\section*{Tube, premises and notation}

I want the probability $W$ that a triethylgallium molecule entering the upstream end of an injector tube leaves by the downstream end. The tube is a circular cylinder of inner radius $R$ and length $L$, with its axis along $z$ from $z=0$ to $z=L$. The claim to be derived is
\begin{equation}
W\simeq\frac{8R}{3L},\qquad\text{meaning}\qquad \lim_{L/R\to\infty}\frac{L}{R}\,W=\frac83 .
\label{claim}
\end{equation}

My premises are these. Molecules do not collide with one another inside the tube. They enter uniformly over the opening at the rate $\nu$ per unit area, with the cosine law of an equilibrium gas. A molecule that strikes the wall leaves from the same place, with a direction drawn from the cosine law whatever its direction of arrival. The wall neither consumes nor decomposes molecules. Nothing enters from the downstream side, and the flow is steady.

It helps to imagine the tube extended to infinity in both directions. Let $K(u)\,du$ be the probability that a molecule leaving the wall next strikes the wall at an axial displacement between $u$ and $u+du$. Mirror symmetry gives $K(-u)=K(u)$, and the integral of $K$ over all $u$ is 1. For $x\ge0$ I define
\begin{equation}
E(x)=\int_x^\infty K(u)\,du,\qquad G(x)=\int_x^\infty E(y)\,dy=\int_x^\infty (u-x)K(u)\,du .
\label{EG}
\end{equation}
$E(x)$ is the probability that one flight carries the molecule more than $x$ forward, and equally that it carries it more than $x$ backward.

\subsection*{The uniform tube}

Suppose that the whole extended wall emits at the rate $\nu$ per unit area by the cosine law. The emitted rate per unit area and solid angle at angle $\theta$ to the normal is $\nu\cos\theta/\pi$, which is a radiance $\nu/\pi$. Radiance is conserved along a free flight. Every direction that is not parallel to the axis leads back to the wall, so the radiance is $\nu/\pi$ at every point and in all these directions. Each cross-section is therefore crossed, in either sense, at the rate $\nu$ per unit area with the cosine law. That is the way molecules enter the real tube, so I may replace the upstream opening by an emitting wall on $z<0$.

Two facts follow. First, the wall at depth $z$ receives entering molecules on their first flight at the rate $\nu E(z)$ per unit area. Second, the molecules that cross $z=0$ forward and fly on beyond $z=x$ start at some $z'<0$ and land at some $z''>x$. For a given displacement $u>x$ the starting points fill a length $u-x$, so their rate is $2\pi R\nu G(x)$. I divide by the entering rate $\pi R^2\nu$:
\begin{equation}
\Pr(\text{first flight longer than }x\text{ along the axis})=\frac{2G(x)}{R},\qquad G(0)=\frac R2 .
\label{first}
\end{equation}

\subsection*{The wall balance}

In the real tube let the wall at depth $z$ be struck at the rate $\nu n(z)$ per unit area. It re-emits at the same rate, so
\begin{equation}
n(z)=E(z)+\int_0^L K(z-z')\,n(z')\,dz',\qquad 0<z<L .
\label{balance}
\end{equation}
The integral of $K(z-z')$ over the tube is $1-E(z)-E(L-z)$. The nearer end is at most $L/2$ away, so this integral is at most $1-E(L/2)<1$. Equation \eqref{balance} is thus a contraction on bounded functions and has one bounded solution.

\section*{First derivation: adding up axial displacements}

I follow a molecule and stop the count of its displacement at the plane by which it leaves. A transmitted molecule has then moved by $L$ and a returned one by 0. The mean displacement per entering molecule is $WL$, and I compute the same mean flight by flight.

\subsection*{Contributions of the flights}

The first flight, stopped at $L$ if it would go further, contributes the integral of its survival probability \eqref{first}:
\begin{equation}
D_0=\frac2R\int_0^L G(x)\,dx .
\end{equation}

A flight that starts from the wall at depth $z$ would have zero mean displacement in the extended tube. Stopping it at $z=0$ removes the excess backward motion, which adds $G(z)$ to the mean. Stopping it at $z=L$ removes the excess forward motion, which subtracts $G(L-z)$. The mean stopped displacement is
\begin{equation}
d(z)=G(z)-G(L-z).
\end{equation}
The number of wall strikes in $dz$ per entering molecule is $2\pi R\nu n\,dz/(\pi R^2\nu)=2n\,dz/R$. Hence
\begin{equation}
WL=\frac2R\int_0^L G(z)\,dz+\frac2R\int_0^L\bigl[G(z)-G(L-z)\bigr]n(z)\,dz .
\label{sum}
\end{equation}

\subsection*{What $n$ means}

Let $q(z)$ be the probability that a molecule leaving the wall at depth $z$ finally returns through the upstream opening. Either its next flight takes it out directly, with probability $E(z)$, or it lands at some $z'$ and starts afresh. So $q$ obeys \eqref{balance}, and since the bounded solution is unique, $n=q$. In particular $0\le n\le1$.

Each flight leaves the tube with probability at least $E(L/2)$, so a molecule leaves by one end or the other with probability 1. By mirror symmetry the probability of leaving downstream from $z$ is $q(L-z)$. Therefore
\begin{equation}
n(z)+n(L-z)=1 .
\end{equation}
I change $z$ to $L-z$ in the last term of \eqref{sum} and use this relation:
\begin{equation}
\int_0^L G(L-z)\,n(z)\,dz=\int_0^L G(z)\,[1-n(z)]\,dz .
\end{equation}
The bracketed terms combine as $1+n-(1-n)=2n$, which leaves
\begin{equation}
WL=\frac4R\int_0^L G(z)\,n(z)\,dz .
\label{identity}
\end{equation}
This holds at every length under the stated premises.

\subsection*{The limit of the profile}

I hold $z$ fixed and let $L$ grow. In the extended tube the successive strike positions form a random walk with independent steps distributed as $K$. The steps are symmetric, are not all zero, and have the finite mean magnitude $2G(0)=R$. By the Chung--Fuchs theorem such a walk is recurrent, and a recurrent walk with nonzero steps takes arbitrarily large positive and negative values with probability 1. It therefore reaches $z<0$ after finitely many steps, and its largest position before that is finite. The probability that this largest position exceeds $L$ tends to 0. Up to the moment of leaving, the real molecule and the walk make the same moves, so
\begin{equation}
\lim_{L\to\infty}n(z)=1\qquad\text{at each fixed }z>0 .
\end{equation}

Let $\lambda$ be the mean axial length of the first flight in the extended tube,
\begin{equation}
\lambda=\frac2R\int_0^\infty G(x)\,dx .
\label{lambda}
\end{equation}
The integrand in \eqref{identity} is bounded by $G$, and the next step shows that $G$ has a finite integral. Dominated convergence then gives $WL\to2\lambda$. One $\lambda$ comes from the first flights. The other comes from the flights that carry molecules back out, which are cut short at the opening.

\subsection*{The mean first flight}

A molecule enters at a point of the opening with angle $\alpha$ to the axis and azimuth $\varphi$. Let $\rho$ be the distance in the plane of the opening from that point to the circle in the direction $\varphi$. The axial length of the flight is $\rho\cot\alpha$. The cosine law has the weight $\cos\alpha\sin\alpha\,d\alpha\,d\varphi/\pi$, so with an overbar for the average over the opening
\begin{equation}
\lambda=\frac1\pi\int_0^{\pi/2}\cos^2\alpha\,d\alpha\int_0^{2\pi}\overline{\rho}\,d\varphi
=\frac14\int_0^{2\pi}\overline{\rho}\,d\varphi .
\end{equation}
At a fixed $\varphi$ I sort the entry points into parallel chords at offset $p$ from the centre. A chord has length $\ell=2\sqrt{R^2-p^2}$, and the integral of $\rho$ along it is $\ell^2/2$. Thus
\begin{equation}
\overline{\rho}=\frac1{\pi R^2}\int_{-R}^{R}2(R^2-p^2)\,dp=\frac{8R}{3\pi},
\qquad
\lambda=\frac{2\pi}{4}\,\frac{8R}{3\pi}=\frac{4R}{3}.
\end{equation}
With $WL\to2\lambda$ I obtain
\begin{equation}
\lim_{L\to\infty}WL=\frac{8R}{3},
\end{equation}
which is \eqref{claim}.

\section*{Second derivation: squeezing $W$ between two bounds}

Here I follow no molecule and use no limiting profile. I write the net flow as a quadratic form and bound it from both sides by the Cauchy--Schwarz inequality.

\subsection*{The quadratic form}

I extend $n$ by $n=1$ for $z\le0$ and $n=0$ for $z\ge L$. These are the emissions that replace the two openings. Since $K$ integrates to 1, the balance \eqref{balance} reads
\begin{equation}
\int_{-\infty}^{\infty}K(z'-z)\,[n(z)-n(z')]\,dz'=0,\qquad 0<z<L .
\label{harmonic}
\end{equation}
For bounded functions $f$ and $g$ that are constant on $z\le0$ and on $z\ge L$, I define
\begin{equation}
\langle f,g\rangle=\pi R\int_{-\infty}^{\infty}\!\int_{-\infty}^{\infty}K(z'-z)\,[f(z)-f(z')]\,[g(z)-g(z')]\,dz\,dz' .
\end{equation}
Pairs on the same side outside the tube contribute nothing, and the finite $G(0)$ makes the rest converge.

Let $f$ be a trial function with $f=1$ for $z\le0$ and $f=0$ for $z\ge L$. The symmetry of $K$ lets me write
\begin{equation}
\langle n,f\rangle=2\pi R\int_{-\infty}^{\infty} f(z)\,dz\int_{-\infty}^{\infty} K(z'-z)\,[n(z)-n(z')]\,dz' .
\end{equation}
The part with $0<z<L$ vanishes by \eqref{harmonic}, and the part with $z>L$ vanishes because $f=0$. The remaining part is
\begin{equation}
\langle n,f\rangle=2\pi R\int_{-\infty}^0dz\int_0^\infty K(z'-z)\,[1-n(z')]\,dz'=\pi R^2W .
\label{flow}
\end{equation}
The term with 1 is the entering flow $2\pi RG(0)=\pi R^2$ in units of $\nu$. The term with $n$ is the flow returned upstream, and their difference is the transmitted flow. The choice $f=n$ is allowed, so $\langle n,n\rangle=\pi R^2W$ as well.

\subsection*{Upper bound}

The Cauchy--Schwarz inequality gives $\langle n,f\rangle^2\le\langle n,n\rangle\langle f,f\rangle$. With \eqref{flow} this is
\begin{equation}
\pi R^2W\le\langle f,f\rangle .
\label{dirichlet}
\end{equation}
I take $f=1-z/L$ inside the tube. Then $f(z)-f(z+u)=o/L$ for $u>0$, where $o$ is the length that the interval from $z$ to $z+u$ shares with the tube. Since $o\le u$ and the integral of $o$ over $z$ is $uL$,
\begin{equation}
\int_{-\infty}^{\infty}[f(z)-f(z+u)]^2\,dz\le\frac{u\cdot uL}{L^2}=\frac{u^2}{L}.
\end{equation}
With $M=\int_0^\infty u^2K(u)\,du$ the bound becomes
\begin{equation}
W\le\frac{2M}{RL}.
\label{upper}
\end{equation}

\subsection*{Lower bound}

For a fixed $u>0$ the shifted difference integrates to
\begin{equation}
\int_{-\infty}^{\infty}[n(z)-n(z+u)]\,dz=u,
\end{equation}
because $n$ goes from 1 far upstream to 0 far downstream. I choose a cut-off $\Lambda>0$, multiply by $uK(u)$ and integrate from 0 to $\Lambda$. Let
\begin{equation}
M_\Lambda=\int_0^\Lambda u^2K(u)\,du,\qquad T_\Lambda=\int_0^\Lambda u^3K(u)\,du .
\end{equation}
The left side becomes a double integral of $uK(u)[n(z)-n(z+u)]$, equal to $M_\Lambda$. Its integrand vanishes unless the interval from $z$ to $z+u$ meets the tube, which restricts $z$ to a range of length $L+u$. I split $uK$ into $u\sqrt K$ and $\sqrt K$ and apply the Cauchy--Schwarz inequality:
\begin{equation}
M_\Lambda^2\le\int_0^\Lambda u^2K(u)(L+u)\,du\;\int_0^\infty K(u)\,du\int_{-\infty}^{\infty}[n(z)-n(z+u)]^2\,dz .
\end{equation}
The first factor is $LM_\Lambda+T_\Lambda$. The second is $\langle n,n\rangle/(2\pi R)=RW/2$. With $T_\Lambda\le\Lambda M_\Lambda$ this gives
\begin{equation}
W\ge\frac{2M_\Lambda^2}{R\,(LM_\Lambda+T_\Lambda)}\ge\frac{2M_\Lambda}{R\,(L+\Lambda)} .
\label{lower}
\end{equation}

Now I set $\Lambda=\sqrt{RL}$. As $L$ grows, $\Lambda\to\infty$ and $\Lambda/L\to0$, so $M_\Lambda\to M$ and the lower bound on $WL$ tends to $2M/R$. The upper bound \eqref{upper} is the same number. Hence $WL\to2M/R$.

\subsection*{The second moment from the wall geometry}

Two wall points with azimuth difference $\psi$ and axial separation $u$ are a distance $s$ apart, where
\begin{equation}
s^2=c^2+u^2,\qquad c=2R\sin(\psi/2).
\end{equation}
The line between them makes the same angle $\theta$ with both inward normals, and $\cos\theta=c^2/(2Rs)$. The cosine law sends the fraction $\cos^2\theta/(\pi s^2)$ per unit receiving area from one point to the other. The receiving area is $R\,d\psi\,du$, so
\begin{equation}
K(u)=\frac1{4\pi R}\int_0^{2\pi}\frac{c^4}{(c^2+u^2)^2}\,d\psi .
\label{kernel}
\end{equation}
I multiply by $u^2$ and integrate over $u$ first, with
\begin{equation}
\int_0^\infty\frac{u^2\,du}{(c^2+u^2)^2}=\frac{\pi}{4c}.
\end{equation}
The remaining azimuthal integral is
\begin{equation}
M=\frac1{16R}\int_0^{2\pi}c^3\,d\psi=\frac{R^2}{2}\int_0^{2\pi}\sin^3\frac\psi2\,d\psi=\frac{R^2}{2}\cdot\frac83=\frac{4R^2}{3}.
\end{equation}
So $2M/R=8R/3$, and \eqref{claim} follows again. The bound \eqref{upper} adds that $W\le8R/(3L)$ at every length.

\section*{Numbers for an injector tube}

I take $R=$ 1 mm and $L=$ 60 mm, with triethylgallium of molecular mass 156.91 amu at 350 K and an entrance pressure of 0.01 Pa. For hard spheres of an assumed diameter $\delta=$ 0.8 nm the mean free path at the entrance, $k_BT/(\sqrt2\,\pi\delta^2p)$, is 170 mm. It is longer than the tube, and I keep the collision-free premise.

The long-tube formula gives $W=$ 0.04444. To bracket the value at this length I need $K$ in closed form. The azimuthal integral in \eqref{kernel} gives, for $u\ge0$,
\begin{equation}
K(u)=\frac1{2R}\left[1-\frac{u\,(u^2+6R^2)}{(u^2+4R^2)^{3/2}}\right],\qquad
G(x)=\frac{2R^3}{\bigl(x+\sqrt{x^2+4R^2}\bigr)^2}.
\end{equation}
This $G$ satisfies $G''=K$ and vanishes at infinity with its slope, as \eqref{EG} requires. The first form of \eqref{lower} with $\Lambda=L$ yields $W\ge$ 0.03829.

The lower bound on $WL/R$ climbs towards the constant upper bound 8/3 as the tube lengthens, leaving an ever narrower gap for the true value. The curves show the first form of \eqref{lower} with $\Lambda=L$ and the bound \eqref{upper}, both multiplied by $L/R$, against $L$ at fixed $R=$ 1 mm.

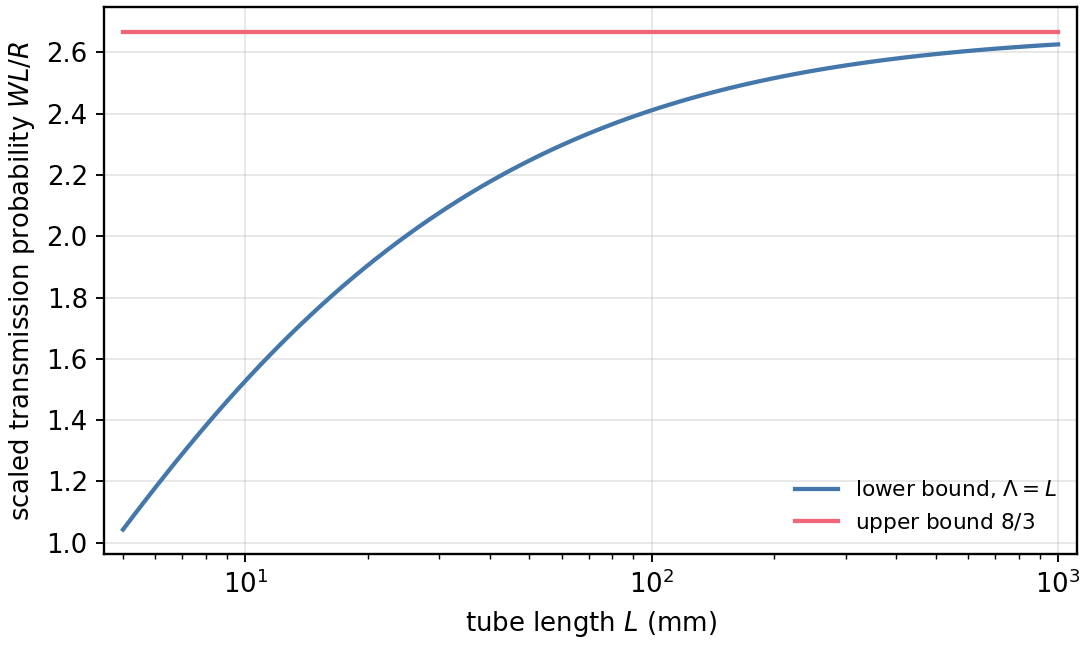

A sharper upper bound comes from \eqref{dirichlet} with a trial function that is constant on each of $N$ equal cells of width $h=R/2$. I number the cells from 0 and call the values $f_j$. Minimising $\langle f,f\rangle$ gives the linear equations
\begin{equation}
\sum_{j=0}^{N-1}A_{ij}f_j=G(ih)-G(ih+h),\qquad A_{ij}=2G(kh)-G(kh+h)-G(|k-1|h),
\end{equation}
with $k=|i-j|$. The off-diagonal elements are minus the integral of $K$ over the two cells, and the diagonal ones are the total loss from a cell. The minimum equals the flow that leaves downstream, so
\begin{equation}
W\le\frac2R\Bigl[G(L)+\sum_{j=0}^{N-1}f_j\bigl\{G(L-jh-h)-G(L-jh)\bigr\}\Bigr].
\end{equation}
With $N=$ 120 the right side is 0.04158. The transmission probability of this tube therefore lies at least 6.4 percent below the long-tube formula.

The same cell values serve as an approximate profile in \eqref{identity}. With $G$ taken at the cell centres they give $W\approx$ 0.04058, which agrees with the upper bound within 5 percent.

The entering rate per unit area is $\nu=p/\sqrt{2\pi mk_BT}$, and the tube delivers $\pi R^2\nu W$. The two bounds place the delivery between 1.35 × 10¹³ and 1.47 × 10¹³ molecules per second.

\section*{What each route assumes}

Both routes rest on the premises at the top: no collisions in the gas, uniform cosine-law entry, cosine-law re-emission without memory of the arrival, no loss at the wall, no flow from downstream, and a steady state. Both use the uniform tube to represent the openings, and both use the wall balance. The limit is taken at fixed $R$ with $L\to\infty$. Molecular speeds do not enter $W$, because the premises fix the directions of flight without reference to speed.

The first route assumes in addition that successive wall flights are independent, which the memoryless re-emission supplies. It needs the Chung--Fuchs theorem to show that $n\to1$ at fixed depth, the mirror symmetry of the tube to reach \eqref{identity}, and a finite mean first flight to pass to the limit. Its numerical factor comes from chords of the opening, $2\lambda=8R/3$, without the form of $K$.

The second route assumes that the exchange between two wall positions is symmetric, which the cosine law and the equal angles in \eqref{kernel} supply. It needs a finite second moment of $K$ and the Cauchy--Schwarz inequality. It uses neither the theorem on random walks nor the limit of $n$. Its numerical factor comes from pairs of wall points, $2M/R=8R/3$.